# Optimal burn-in of a weak subpopulation: limits and scaling

**Model.** DRAM dies are burned in on the wafer before module assembly.

- A fraction $p$ is weak, with constant failure rate $h$ in use and $Ah$ in burn-in. The other dies do not fail.
- Burn-in costs $c_b$ per die and unit time, for all dies over the full time $t$.
- A failure costs $c_r$ in burn-in and $c_f$ in the field, within a mission time $M$ counted from the end of burn-in.

With $q=1-e^{-hM}$, the expected cost per die is
$$C=c_bt+p\,c_r(1-e^{-Aht})+p\,c_f\,q\,e^{-Aht}.$$

## Dimensionless form

Eight quantities ($t,h,A,M,p,c_b,c_r,c_f$) and two dimensions (time, cost) leave six groups. Dividing $C$ by $pc_f$ merges three of them into $\kappa$:
$$\tau=Aht,\quad m=hM,\quad \rho=\frac{c_r}{c_f},\quad \kappa=\frac{c_b}{Ahp\,c_f},$$
$$\frac{C}{pc_f}=\kappa\tau+\rho+(q-\rho)e^{-\tau}.$$

The derivative is $\kappa-(q-\rho)e^{-\tau}$. If $q\le\rho$ it is positive, so $\tau^*=0$. If $q>\rho$, $C$ is convex, and
$$\tau^*=\max(0,\ln G),\quad G=\frac{q-\rho}{\kappa},\quad t^*=\frac{\tau^*}{Ah}.$$

## Regimes

Onset is at $G=1$; just inside, $\ln G=(G-1)-\tfrac12(G-1)^2+\dots$ Subscript 0 marks the onset value of a parameter, the others being fixed. The table assumes $q>\rho$ for $p,A,c_b$; $\rho+\kappa<1$ for $M$; $\kappa<q$ for $c_r$; and $c_r<c_f$ for $h$.

| Parameter | $t^*=0$ for | $\tau^*$ just inside, first order | $\tau^*$ far inside |
|---|---|---|---|
| $p$ | $p\le p_0=p/G$ | $p/p_0-1$ | $p\to1$: $\ln(1/p_0)-(1-p)$ |
| $A$ | $A\le A_0=A/G$ | $A/A_0-1$ | $\ln(A/A_0)$, no correction |
| $c_b$ | $c_b\ge c_{b0}=Gc_b$ | $1-c_b/c_{b0}$ | $\ln(c_{b0}/c_b)$, no correction |
| $c_r$ | $c_r\ge c_{r0}=c_f(q-\kappa)$ | $(c_{r0}-c_r)/(\kappa c_f)$ | $c_r\to0$: $\ln(q/\kappa)-\rho/q$ |
| $c_f$ | $c_f\le c_{f0}=(c_r+\kappa c_f)/q$ | $(1+\rho/\kappa)(c_f/c_{f0}-1)$ | $c_f\to\infty$: $\ln(q/\kappa)-\rho/q$ |
| $M$ | $hM\le m_0=-\ln(1-\rho-\kappa)$ | $(hM-m_0)(1-\rho-\kappa)/\kappa$ | $M\to\infty$: $\ln\frac{1-\rho}{\kappa}-\frac{e^{-m}}{1-\rho}$ |
| $h$ | $h\le h_0$, root of $G(h)=1$ | $(h-h_0)\left[\frac1{h_0}+\frac{Me^{-h_0M}}{1-e^{-h_0M}-\rho}\right]$ | $h\to\infty$: as for $M$, with $\kappa\propto1/h$ |

**Short missions.** For $m\to0$ at fixed $\rho/m<1$, $q=m-m^2/2+\dots$ gives
$$\ln G=\ln\frac{m-\rho}{\kappa}-\frac{m^2}{2(m-\rho)}+\dots$$
Its leading term meets the long-mission one at $m=1$, so the crossover is $M=1/h$.

**Peak in $A$.** $t^*=\ln(A/A_0)/(Ah)$ peaks at $A=eA_0$, with height $p(c_fq-c_r)/(e\,c_b)$.

**Peak in $h$.** Setting $dt^*/dh=0$ gives
$$\ln G=1+\frac{m}{(1-\rho)e^m-1}.$$
Above onset the left side rises and the right side falls, so the peak is unique.

**Escapes.** Weak survivors per starting die number $pe^{-\tau^*}=p/G=p_0$, independent of $p$ for $p>p_0$.

## Numbers

Assumed model values, with costs in an arbitrary unit u: $p$ = 0.01, $h$ = 2 × 10⁻⁸ s⁻¹, $A$ = 10000, $M$ = 10⁸ s, $c_b$ = 10⁻⁵ u/s, $c_r$ = 2 u, $c_f$ = 50 u.

Then $\kappa$ = 0.100, $\rho$ = 0.0400, $G$ = 8.25, and **$t^*$ = 1.05 × 10⁴ s**.

| Parameter | Onset | Further crossover |
|---|---|---|
| $p$ | 0.00121 | none |
| $A$ | 1210 | peak at 3300, $t^*$ = 1.52 × 10⁴ s |
| $c_b$ | 8.25 × 10⁻⁵ u/s | none |
| $c_r$ | 38.2 u | none |
| $c_f$ | 8.10 u | none |
| $M$ | 7.54 × 10⁶ s | $1/h$ = 5.00 × 10⁷ s |
| $h$ | 5.35 × 10⁻⁹ s⁻¹ | peak at 1.31 × 10⁻⁸ s⁻¹, $t^*$ = 1.15 × 10⁴ s |

The model point lies beyond both peaks: raising $A$ or $h$ shortens $t^*$. The long-mission form gives $\tau^*$ = 2.26 at leading order and 2.12 with its correction, against 2.11 from the full formula.

How does the optimal burn-in time respond when the acceleration $A$ or the failure rate $h$ changes? The plot shows $t^*$ with one of the two multiplied by a factor and all other parameters held at the model values above. Each curve is zero up to its onset, rises to a single peak, at a factor of 0.330 for $A$ and 0.656 for $h$, and then falls through the model point, where the two cross.

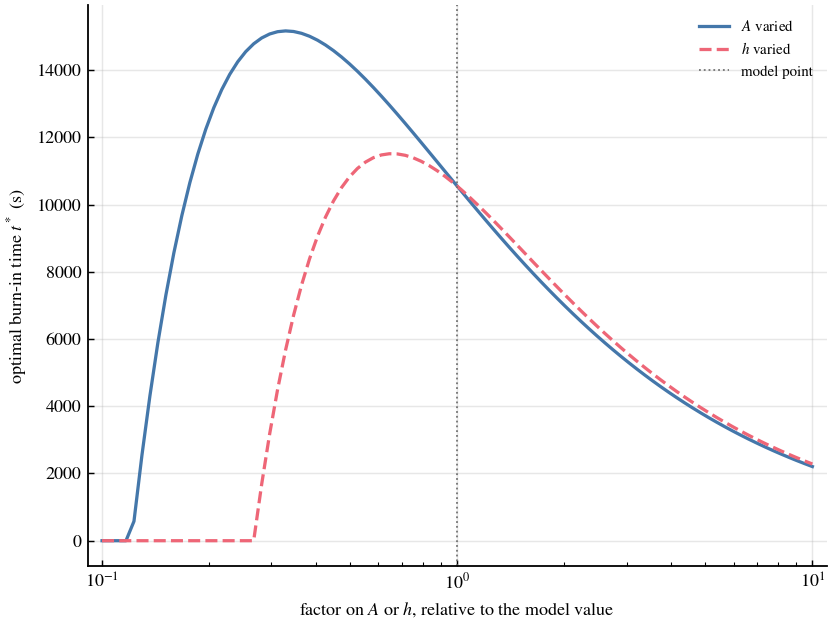

